# Response of accumulated drain disturb to changed conditions

## Question

A programmed floating-gate cell in a byte-alterable array receives one drain pulse of height $V_D$ and length $t_p$ for each of $N$ = 100000 rewrites of its bit-line neighbours. Control gate, source and substrate are grounded. Electrons leave the floating gate through the overlap area $S$ with Fowler–Nordheim current density $AF^2e^{-B/F}$, where $F$ is the oxide field. Assume no other current, no loss between pulses, no oxide charge, and zero flat-band voltage and band bending.

The model's assumed parameters are:

- $A$ = 1.0 × 10⁻⁶ A/V², $B$ = 25 V/nm, $S$ = 10000 nm², oxide thickness $t_{ox}$ = 8 nm;
- total capacitance $C_T$ = 0.5 fF, gate and drain coupling ratios $\alpha_G$ = 0.6 and $\alpha_D$ = 0.1;
- $V_D$ = 5 V, $t_p$ = 1 ms, initial threshold $V_{T0}$ lying 3 V above the uncharged threshold $V_n$.

Predict, then calculate, how the threshold loss $L$ responds to each change in the table below, made alone with all capacitances held fixed.

## Solution

**Baseline.** With floating-gate charge $Q$,

$$V_T=V_n-\frac{Q}{\alpha_GC_T},\qquad t_{ox}F=(1-\alpha_D)V_D-\frac{Q}{C_T}.$$

The initial field is therefore $F_0=[(1-\alpha_D)V_D+\alpha_G(V_{T0}-V_n)]/t_{ox}$. During a pulse $dQ/dt=SAF^2e^{-B/F}$, so

$$\frac{d}{dt}e^{B/F}=k,\qquad k=\frac{SAB}{C_Tt_{ox}}.$$

Pulse durations add, and after $N$ pulses

$$F=\frac{B}{\ln\left(e^{B/F_0}+kNt_p\right)},\qquad L=\frac{t_{ox}(F_0-F)}{\alpha_G}.$$

Define the exposure $x=kNt_pe^{-B/F_0}$, here 102. The field drops from 0.787 to 0.687 V/nm, and $L$ = 1.34 V.

**Reasoning for (a) and (b).** Count and length enter through their product. Longer exposure removes more charge, but the falling field throttles the current:

$$g\equiv\frac{\partial L}{\partial\ln(Nt_p)}=\frac{t_{ox}F^2}{\alpha_GB}\,\frac{x}{1+x}>0.$$

Here $g$ = 0.249 V. Expect changes of about $+g\ln10$ and $-g\ln2$.

**Reasoning for (c) and (d).** Both changes raise $F_0$. The final field follows by the fraction

$$s\equiv\frac{\partial F}{\partial F_0}=\frac{(F/F_0)^2}{1+x},\qquad 0<s<1,$$

here 0.00739. The remainder of the added field is removed by tunnelling, so the loss grows:

$$\frac{\partial L}{\partial V_D}=\frac{(1-\alpha_D)(1-s)}{\alpha_G},\qquad\frac{\partial L}{\partial V_{T0}}=1-s.$$

**Reasoning for (e).** A thicker oxide lowers both $F_0$ and $k$ as $1/t_{ox}$, leaving the initial oxide voltage unchanged:

$$\frac{\partial L}{\partial\ln t_{ox}}=-\frac{t_{ox}(F-sF_0)}{\alpha_G}-g.$$

Since $sF_0<F$, the loss shrinks. The derivative is −9.33 V.

**Calculation.** Each estimate is the baseline derivative times the step, taken in the logarithm for (a), (b) and (e). The full value re-evaluates $L$.

| Change | Estimated $\Delta L$ (V) | Full $\Delta L$ (V) | New $L$ (V) |
|---|---|---|---|
| (a) $N$ multiplied by 10 | +0.574 | +0.543 | 1.881 |
| (b) $t_p$ halved | -0.173 | -0.175 | 1.162 |
| (c) $V_D$ raised by 0.5 V | +0.744 | +0.748 | 2.086 |
| (d) $V_{T0}$ raised by 0.5 V | +0.496 | +0.498 | 1.836 |
| (e) $t_{ox}$ raised by 10 % | -0.890 | -0.882 | 0.456 |

In this model the drain step costs more threshold than a tenfold number of rewrites, and the thicker oxide saves more than halving the pulse. Programming higher adds little margin, because $\partial(V_{T0}-L)/\partial V_{T0}=s$: of the extra 0.5 V, 1.9 mV survives the disturbs.

How do these responses depend on the number of rewrites? The plot shows $L$ against $N$ for the baseline and for changes (b) to (e), each made alone as in the table, while change (a) is a step of one decade along the baseline curve. The loss grows in proportion to $N$ for $x\ll1$ and only about logarithmically for $x\gg1$; the baseline passes $x=1$ near $N$ = 980, and a higher $V_D$ or $V_{T0}$ brings this bend earlier, whereas a shorter pulse or a thicker oxide delays it.

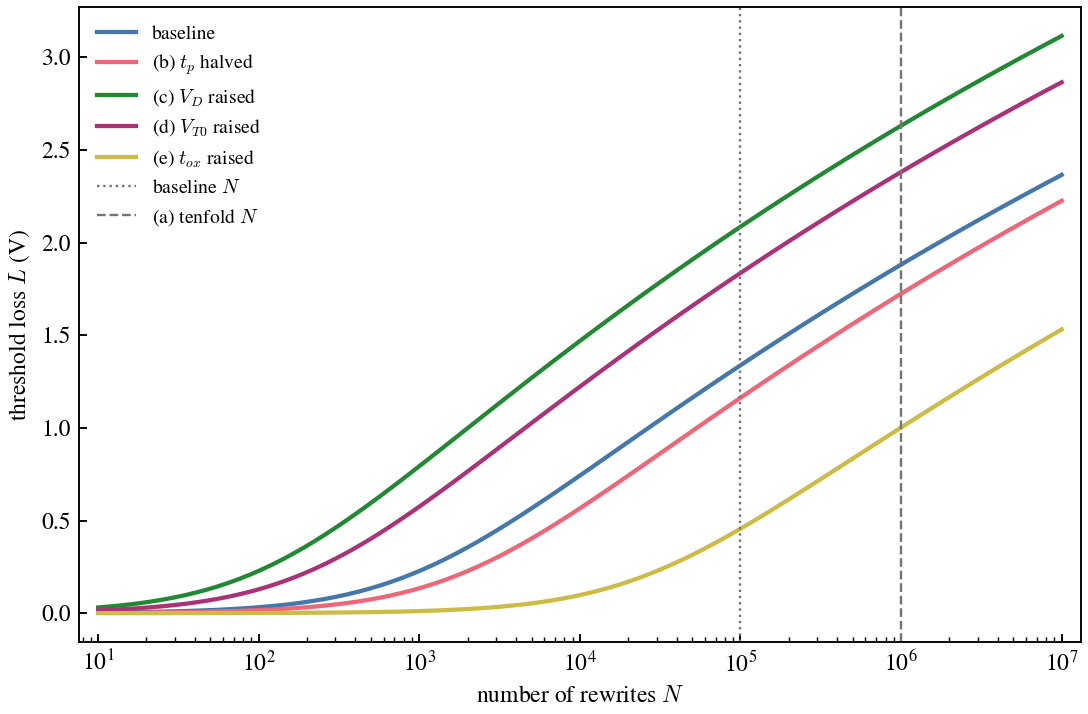

